A tungsten nucleus that holds a single electron is a severe test for ZORA, an approximation to the Dirac equation. ZORA drops the electron's energy from the denominator $2c^2+\varepsilon-V$ in the kinetic term, where $\varepsilon$ is the Dirac energy without the rest energy, $V$ the potential energy and $c$ the speed of light in atomic units. The dropped energy can be smuggled back in: add a constant to the potential, equal to minus the last result, solve again, and subtract the constant from the new level. The figure follows this for a point nucleus.

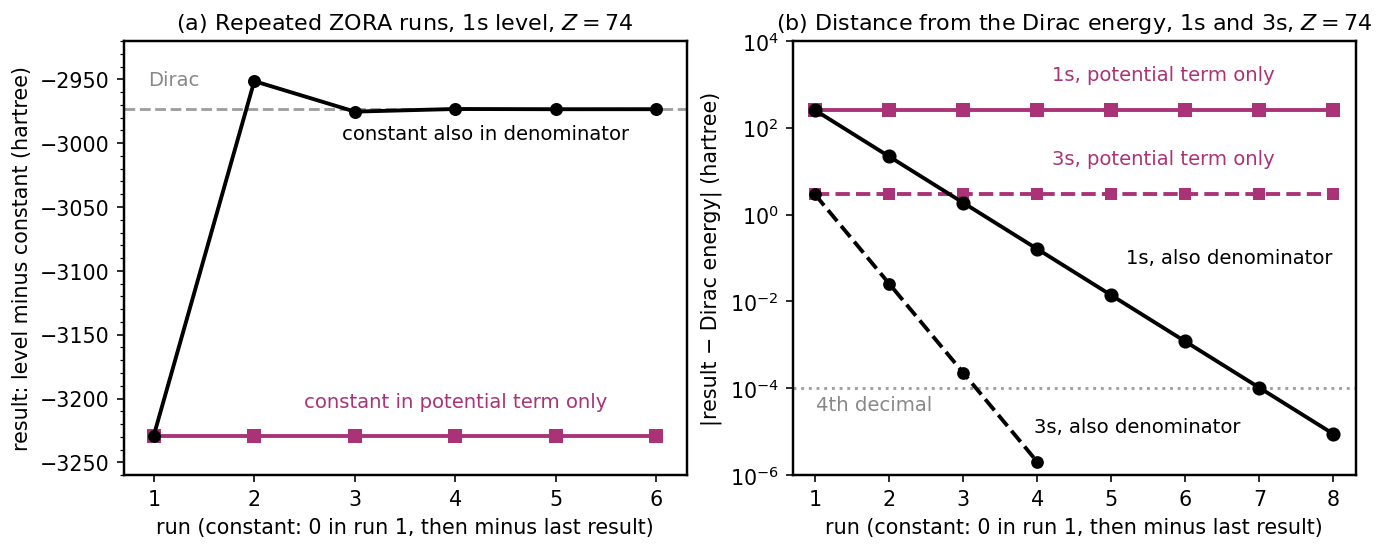

In panel (b), lay a ruler along each black line. The points stay on it, so the two ends are enough. On this axis the eye can read the power of ten to about ±0.1.

| Black line in (b) | First point, $\log_{10}$ | Last point, $\log_{10}$ | Steps | Drop per step | Distance multiplied by |
|---|---:|---:|---:|---:|---:|
| 1s, solid | 2.4 | −5.1 | 7 | 1.07 ± 0.03 | 0.085 |
| 3s, dashed | 0.5 | −5.7 | 3 | 2.07 ± 0.07 | 0.0085 |

**What the table adds**

The dashed line looks about twice as steep. On a logarithmic axis that means one extra power of ten per run: each repetition is ten times as effective for 3s as for 1s. With the reading errors, "ten" means anything from 8 to 13.

Panel (a) supplies the sign that the absolute value in (b) removes. Note on which side of the dashed line the black points of runs 1, 2 and 3 lie, and you know whether the multiplier is positive or negative.

The magenta squares show where the repair happens. A constant in the potential term alone shifts the level and is then subtracted again, so nothing is gained. Only the denominator matters.

**Two explanations for the factor of ten**

- *Energy:* the multiplier is proportional to how deeply the level is bound.
- *Size:* the multiplier is inversely proportional to the mean radius of the orbital.

In the nonrelativistic formulas, the binding energy of an s level falls as $1/n^2$ and its mean radius grows as $n^2$, with $n$ the principal quantum number. Both explanations therefore predict a ratio near 9 between 1s and 3s, and the table accepts both. More s levels would hardly help, because energy and size change together.

**A calculation that separates them**

Choose two levels with equal energy and different size. For a point nucleus, 2s and 2p$_{1/2}$ have the same Dirac energy, while their nonrelativistic mean radii are $6/Z$ and $5/Z$ bohr, with $Z$ the nuclear charge.

1. Run both levels four times, with the constant also in the denominator. Both start 15.6 hartree from the Dirac energy.
2. Divide each distance by the one before it.
3. Compare the two multipliers. *Energy* predicts that they are equal. *Size* predicts that the one for 2p$_{1/2}$ is about 1.2 times larger.

After three steps the size explanation would separate the lines by a factor $1.2^3\approx1.7$, or 0.24 on the logarithmic scale, which is visible in a plot like (b). The distances will by then be near $10^{-4}$ hartree, so the energies must be converged to $10^{-5}$ hartree or better. Keep the nucleus a point: a finite one would split the two levels and spoil the comparison.

**What to expect**

For the Coulomb potential, the outcome can be derived. Changing the number $2c^2$ in the denominator is equivalent to changing the unit of length, and every level then changes in proportion to its own energy. The size of the multiplier is therefore $|E|/(2c^2)$, where $E$ is the result of run 1. The lines for 2s and 2p$_{1/2}$ must coincide, with a multiplier of 0.021, although the orbitals differ in size.

You can test this rule on 1s now. Read the height of the first black point in (a), divide its magnitude by $2c^2=37\,558$ hartree, and compare the quotient with the last column of the table.